# Uhlmann's theorem for two thermal states of a trapped ion

The fidelity of two density matrices is defined here in the squared convention,

$$F(\rho,\sigma)=\Big(\mathrm{Tr}\sqrt{\sqrt\rho\,\sigma\sqrt\rho}\Big)^2, \tag{1}$$

where the square root of an operator is the positive semidefinite one. A *purification* of $\rho$ is a unit vector $|\psi_\rho\rangle$ of the system and an added reference system that gives $\rho$ when the reference is traced out. Uhlmann's theorem states that, for a common reference of dimension at least that of the system,

$$F(\rho,\sigma)=\max_{\text{purifications}}|\langle\psi_\rho|\psi_\sigma\rangle|^2. \tag{2}$$

We first do this maximisation by hand for two levels, then prove it for any finite dimension. At each **Predict**, settle on an answer before reading on.

## 1. Two levels inside a thermal oscillator

Model one motional mode of a $^{40}\mathrm{Ca}^+$ ion as a harmonic oscillator with an assumed frequency $\omega/2\pi$ of 1 MHz and number states $|n\rangle$. Its thermal state at temperature $T$, with mean phonon number $\bar n$, is

$$\tau=(1-q)\sum_{n=0}^\infty q^n|n\rangle\langle n|,\qquad q=e^{-\hbar\omega/k_BT}=\frac{\bar n}{1+\bar n}.$$

We compare two states $\tau_1$ and $\tau_2$ of this same mode, with $\bar n_1$ = 0.1 and $\bar n_2$ = 0.5. In the model their temperatures are 0.0200 mK and 0.0437 mK.

A mixed state has rank at least two, so the smallest model has two system levels and two reference levels. To find two levels in the oscillator, write $n=2m+j$, where $m=0,1,2,\dots$ counts phonon pairs and $j=0,1$ is the parity. The identification $|n\rangle=|m\rangle\otimes|j\rangle$ makes the oscillator a composite of a pair counter and a parity qubit.

> **Predict.** Are pair number and parity correlated in a thermal state? What remains when $m$ is traced out?

The probabilities factorise into two normalised distributions:

$$(1-q)\,q^{2m+j}=\big[(1-q^2)\,q^{2m}\big]\,\frac{q^j}{1+q}. \tag{3}$$

The thermal state is therefore a product state, and the partial trace leaves the qubit state $\mathrm{diag}(1,q)/(1+q)$. Define angles $\alpha$ and $\beta$ between $0$ and $\pi/4$ by $\tan^2\alpha=q_1$ and $\tan^2\beta=q_2$. The two parity states are then

$$\rho=\begin{pmatrix}\cos^2\alpha&0\\0&\sin^2\alpha\end{pmatrix},\qquad \sigma_0=\begin{pmatrix}\cos^2\beta&0\\0&\sin^2\beta\end{pmatrix}.$$

The probability of odd parity is $\bar n/(1+2\bar n)$, which is 0.0833 for the first state and 0.250 for the second.

These two matrices commute. To include states that do not, let the second state undergo a rotation that mixes $|2m\rangle$ with $|2m+1\rangle$ in the same way for every $m$:

$$\sigma=R\,\sigma_0R^{T},\qquad R=\begin{pmatrix}C&-S\\S&C\end{pmatrix},\qquad C=\cos\frac\theta2,\quad S=\sin\frac\theta2,$$

with $0\le\theta\le\pi$. The choice $\theta=0$ returns the two thermal parity states.

## 2. Listing all purifications

Add a reference qubit with orthonormal basis $|k\rangle$. Any joint vector is specified by a matrix of coefficients,

$$|\psi_A\rangle=\sum_{j,k}A_{jk}\,|j\rangle|k\rangle.$$

Summing over the reference index, or over both indices, gives

$$\mathrm{Tr}_{\rm ref}|\psi_A\rangle\langle\psi_A|=AA^\dagger,\qquad \langle\psi_A|\psi_B\rangle=\mathrm{Tr}(A^\dagger B). \tag{4}$$

Purifying $\sigma$ thus means solving $BB^\dagger=\sigma$. One solution is $B_0=R\sqrt{\sigma_0}$.

> **Predict.** How much freedom is left in $B$, and on which of the two qubits does it act?

Since $B_0$ is invertible, any solution can be written $B=B_0W$. The condition $BB^\dagger=B_0B_0^\dagger$ then reduces to $WW^\dagger=1$, so the freedom is one unitary matrix. Multiplying $B_0$ on the right by $W$ is the same as applying $W^T$ to the reference and leaving the ion untouched.

The same argument holds for $\rho$. A reference unitary applied to both vectors leaves their overlap unchanged, so we may fix $A=\sqrt\rho$, that is,

$$|\psi_\rho\rangle=\cos\alpha\,|0\rangle|0\rangle+\sin\alpha\,|1\rangle|1\rangle.$$

By (4), every possible overlap has the form $\mathrm{Tr}(MW)$, with

$$M=\sqrt\rho\,R\sqrt{\sigma_0}=\begin{pmatrix}C\cos\alpha\cos\beta&-S\cos\alpha\sin\beta\\S\sin\alpha\cos\beta&C\sin\alpha\sin\beta\end{pmatrix}.$$

## 3. Maximising by hand

Up to an overall phase, which drops out of the squared overlap $P=|\mathrm{Tr}(MW)|^2$, a $2\times2$ unitary is

$$W=\begin{pmatrix}u&v\\-v^*&u^*\end{pmatrix},\qquad |u|^2+|v|^2=1.$$

Taking the trace gives

$$\begin{aligned}\mathrm{Tr}(MW)={}&C\,(u\cos\alpha\cos\beta+u^*\sin\alpha\sin\beta)\\&+S\,(v\sin\alpha\cos\beta+v^*\cos\alpha\sin\beta).\end{aligned}$$

> **Predict.** Can complex phases in $u$ and $v$ increase the modulus? For $\theta=0$, how small can the overlap be made?

All four coefficients are non-negative, so the modulus is largest when the terms add in phase, as they do for real, non-negative $u$ and $v$. For $\theta=0$ the choice $u=0$ makes the two purifications orthogonal, even when the temperatures are equal. The overlap of an arbitrary pair of purifications is therefore not fixed by the two states.

Put $u=\cos(\varphi/2)$ and $v=\sin(\varphi/2)$ with $0\le\varphi\le\pi$. Then

$$P(\varphi)=\Big[C\cos(\alpha-\beta)\cos\frac\varphi2+S\sin(\alpha+\beta)\sin\frac\varphi2\Big]^2.$$

The bracket is the scalar product of a fixed vector with a unit vector in the plane. It is largest when the two are parallel, which gives

$$P_{\max}=C^2\cos^2(\alpha-\beta)+S^2\sin^2(\alpha+\beta) \tag{5}$$

at the angle $\varphi_*$ that obeys

$$\tan\frac{\varphi_*}{2}=\frac{\sin(\alpha+\beta)}{\cos(\alpha-\beta)}\,\tan\frac\theta2.$$

For the unrotated thermal states, $\varphi_*=0$ and $P_{\max}=\cos^2(\alpha-\beta)$, which equals 0.9477.

> **Predict.** We purified $\rho$ with $A=\sqrt\rho$. Is its best partner $B=\sqrt\sigma$?

Since $\sqrt\sigma=R\sqrt{\sigma_0}\,R^T$, that partner corresponds to $W=R^T$, or $\varphi=\theta$. However,

$$\cos(\alpha-\beta)-\sin(\alpha+\beta)=(\cos\alpha-\sin\alpha)(\cos\beta-\sin\beta)>0,$$

so $\varphi_*<\theta$ for $0<\theta<\pi$. In this range, where $\rho$ and $\sigma$ do not commute, the best partner differs from $\sqrt\sigma$. At $\theta=\pi/2$ the three choices give:

| Purification of $\sigma$ | $\varphi$ (rad) | $P$ |
|---|---|---|
| reference left alone | 0 | 0.4738 |
| $B=\sqrt\sigma$ | 1.571 | 0.7244 |
| optimal | 1.285 | 0.7394 |

## 4. Comparing with the trace formula

Definition (1) contains no reference system. It requires the eigenvalues $\lambda_1,\lambda_2$ of the positive semidefinite matrix $N=\sqrt\rho\,\sigma\sqrt\rho$.

> **Predict.** Can you find $(\sqrt{\lambda_1}+\sqrt{\lambda_2})^2$ without diagonalising $N$?

Expanding the square gives $\lambda_1+\lambda_2+2\sqrt{\lambda_1\lambda_2}$. The sum of the eigenvalues is $\mathrm{Tr}\,N=\mathrm{Tr}(\rho\sigma)$, and their product is $\det N=\det\rho\,\det\sigma$. Hence, for any two qubit states,

$$F=\mathrm{Tr}(\rho\sigma)+2\sqrt{\det\rho\,\det\sigma}. \tag{6}$$

In our model the two terms are

$$\begin{aligned}\mathrm{Tr}(\rho\sigma)={}&C^2(\cos^2\alpha\cos^2\beta+\sin^2\alpha\sin^2\beta)\\&+S^2(\sin^2\alpha\cos^2\beta+\cos^2\alpha\sin^2\beta),\end{aligned}$$

$$2\sqrt{\det\rho\,\det\sigma}=2\sin\alpha\cos\alpha\sin\beta\cos\beta.$$

Multiply the second term by $C^2+S^2=1$ and add it to the first. It completes both squares, and the sum is (5). Thus $F=P_{\max}$ for every pair of positive temperatures and every $\theta$, which is Uhlmann's theorem in this model.

In the table, the fourth column comes from diagonalising $N$ and the fifth from the maximum over purifications.

| $\theta$ | $\mathrm{Tr}(\rho\sigma)$ | $2\sqrt{\det\rho\det\sigma}$ | $F$ from (1) | $P_{\max}$ from (5) |
|---|---|---|---|---|
| $0$ | 0.7083 | 0.2394 | 0.9477 | 0.9477 |
| $\pi/2$ | 0.5000 | 0.2394 | 0.7394 | 0.7394 |
| $\pi$ | 0.2917 | 0.2394 | 0.5310 | 0.5310 |

The determinant term is the same in each row because a rotation preserves the determinant. It vanishes if either qubit state is pure, and then $F=\mathrm{Tr}(\rho\sigma)$.

The squared overlap $P(\varphi)$ is plotted for the three values of $\theta$ in the table, with $\bar n_1$ = 0.1 and $\bar n_2$ = 0.5, and horizontal lines mark the fidelities obtained from (1). Each curve touches its own line at its maximum and never rises above it, as Uhlmann's theorem requires. The contact lies at $\varphi=0$ for $\theta=0$ and at $\varphi=\pi$ for $\theta=\pi$, but for the non-commuting states at $\theta=\pi/2$ it lies at $\varphi_*$ = 1.285 rad, short of the angle $\varphi=\theta$ that gives $B=\sqrt\sigma$.

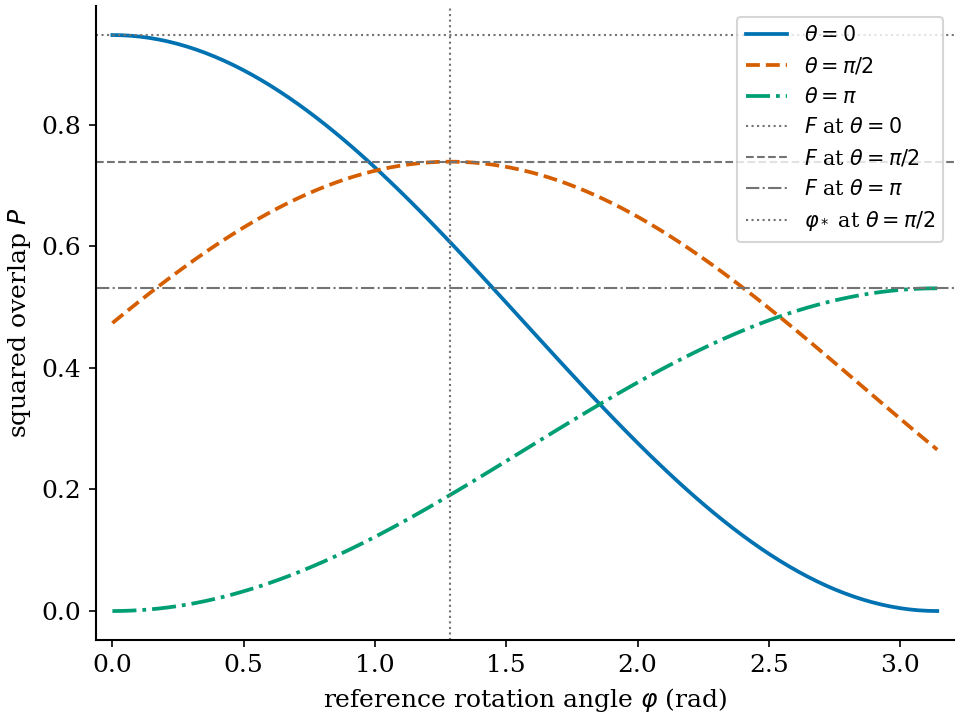

## 5. The general statement

Let the system have finite dimension $d$ and the reference dimension $K\ge d$. The coefficient matrices are now $d\times K$, and (4) holds unchanged. By the polar decomposition, the solutions of $AA^\dagger=\rho$ and $BB^\dagger=\sigma$ are

$$A=\sqrt\rho\,U,\qquad B=\sqrt\sigma\,V,\qquad UU^\dagger=VV^\dagger=1,$$

where $U$ and $V$ are $d\times K$ matrices with orthonormal rows. The overlap becomes

$$\langle\psi_A|\psi_B\rangle=\mathrm{Tr}(XZ),\qquad X=\sqrt\rho\sqrt\sigma,\quad Z=VU^\dagger.$$

The matrix $U^\dagger$ preserves lengths and $V$ does not increase them, so $Z$ lengthens no vector.

> **Predict.** In the qubit model $MM^\dagger=N$, and the largest overlap was $\sqrt{\lambda_1}+\sqrt{\lambda_2}$. Which property of $X$ sets the largest overlap now?

The numbers $\sqrt{\lambda_i}$ were the singular values of $M$. Accordingly, write the singular value decomposition $X=\sum_i s_i|l_i\rangle\langle r_i|$, with $s_i\ge0$ and two orthonormal bases $|l_i\rangle$ and $|r_i\rangle$. The triangle and Cauchy–Schwarz inequalities give

$$|\mathrm{Tr}(XZ)|=\Big|\sum_i s_i\langle r_i|Z|l_i\rangle\Big|\le\sum_i s_i.$$

The unitary $Z=\sum_i|r_i\rangle\langle l_i|$ attains the bound, and for any $U$ it is realised by $V=ZU$. The $s_i$ are the square roots of the eigenvalues of $XX^\dagger=\sqrt\rho\,\sigma\sqrt\rho$. Their sum is therefore $\sqrt F$, which proves (2).

The maximum is independent of $K$, so a larger reference would not raise the value (5). Since $U$ was arbitrary, either purification may be held fixed while the other is varied.

## 6. Two consequences

The right side of (2) is unchanged when the two vectors are exchanged. The fidelity is therefore symmetric, $F(\rho,\sigma)=F(\sigma,\rho)$. As a squared overlap of unit vectors, it also lies between 0 and 1.

> **Predict.** A finite system consists of parts $D$ and $E$. Can tracing out $E$ lower the fidelity of two of its states?

Choose purifications of $\rho_{DE}$ and $\sigma_{DE}$ that attain the maximum. The same two vectors purify $\rho_D=\mathrm{Tr}_E\,\rho_{DE}$ and $\sigma_D=\mathrm{Tr}_E\,\sigma_{DE}$, with $E$ now counted as part of the reference. They are one candidate pair in the maximisation for the reduced states, so

$$F(\rho_D,\sigma_D)\ge F(\rho_{DE},\sigma_{DE}). \tag{7}$$

The fidelity cannot decrease under a partial trace.

## 7. Back to the whole oscillator

The parity qubit arose from a partial trace, so we can compare it with (7). The oscillator has infinitely many levels, while Section 5 assumed a finite number, so we derive its maximum directly.

Let $p_n$ and $p'_n$ be the number distributions of $\tau_1$ and $\tau_2$. Since both states are diagonal in $n$, their purifications have the forms

$$\sum_n\sqrt{p_n}\,|n\rangle|e_n\rangle,\qquad \sum_n\sqrt{p'_n}\,|n\rangle|f_n\rangle,$$

where $|e_n\rangle$ and $|f_n\rangle$ are two orthonormal sets in an infinite-dimensional reference.

> **Predict.** Using the unrotated qubit as a guide, how should the two sets be related?

The overlap is $\sum_n\sqrt{p_np'_n}\,\langle e_n|f_n\rangle$. Its modulus is at most $\sum_n\sqrt{p_np'_n}$, and the choice $|f_n\rangle=|e_n\rangle$ attains this bound. Because the states commute, the same sum is the trace in (1), so (2) holds here too. Summing the geometric series gives

$$F_{\rm osc}=\frac{(1-q_1)(1-q_2)}{(1-\sqrt{q_1q_2})^2}=\frac{1}{\big[\sqrt{(1+\bar n_1)(1+\bar n_2)}-\sqrt{\bar n_1\bar n_2}\big]^2}. \tag{8}$$

In the same variables, the qubit result (5) at $\theta=0$ reads

$$F_{\rm par}=\cos^2(\alpha-\beta)=\frac{(1+\sqrt{q_1q_2})^2}{(1+q_1)(1+q_2)}.$$

> **Predict.** Which of the two fidelities is larger? Use the product form (3) to guess their ratio.

Dividing one by the other gives

$$\frac{F_{\rm osc}}{F_{\rm par}}=\frac{(1-q_1^2)(1-q_2^2)}{(1-q_1q_2)^2}=1-\Big(\frac{\bar n_2-\bar n_1}{1+\bar n_1+\bar n_2}\Big)^2.$$

The middle expression is (8) with each $q$ replaced by $q^2$, so by (3) it is the fidelity of the two discarded pair counters. The last expression shows that $F_{\rm par}\ge F_{\rm osc}$, in agreement with (7), and that the inequality is strict whenever $\bar n_1\ne\bar n_2$. With $\bar n_1$ = 0.1 the values are:

| $\bar n_2$ | $F_{\rm par}$ | $F_{\rm osc}$ | $F_{\rm osc}/F_{\rm par}$ |
|---|---|---|---|
| 0.1 | 1 | 1 | 1 |
| 0.5 | 0.9477 | 0.8885 | 0.9375 |
| 2 | 0.8541 | 0.5333 | 0.6243 |
| 10 | 0.7959 | 0.1628 | 0.2045 |

> **Predict.** Do both fidelities tend to zero as $\bar n_2\to\infty$ at fixed $\bar n_1$?

In this limit $q_2\to1$, and (8) gives $F_{\rm osc}\to0$: even the best purifications of the whole oscillator become orthogonal. The second parity state instead tends to $\mathrm{diag}(1/2,1/2)$, so (6) gives $F_{\rm par}\to1/2+\sin\alpha\cos\alpha$, which is 0.7764. 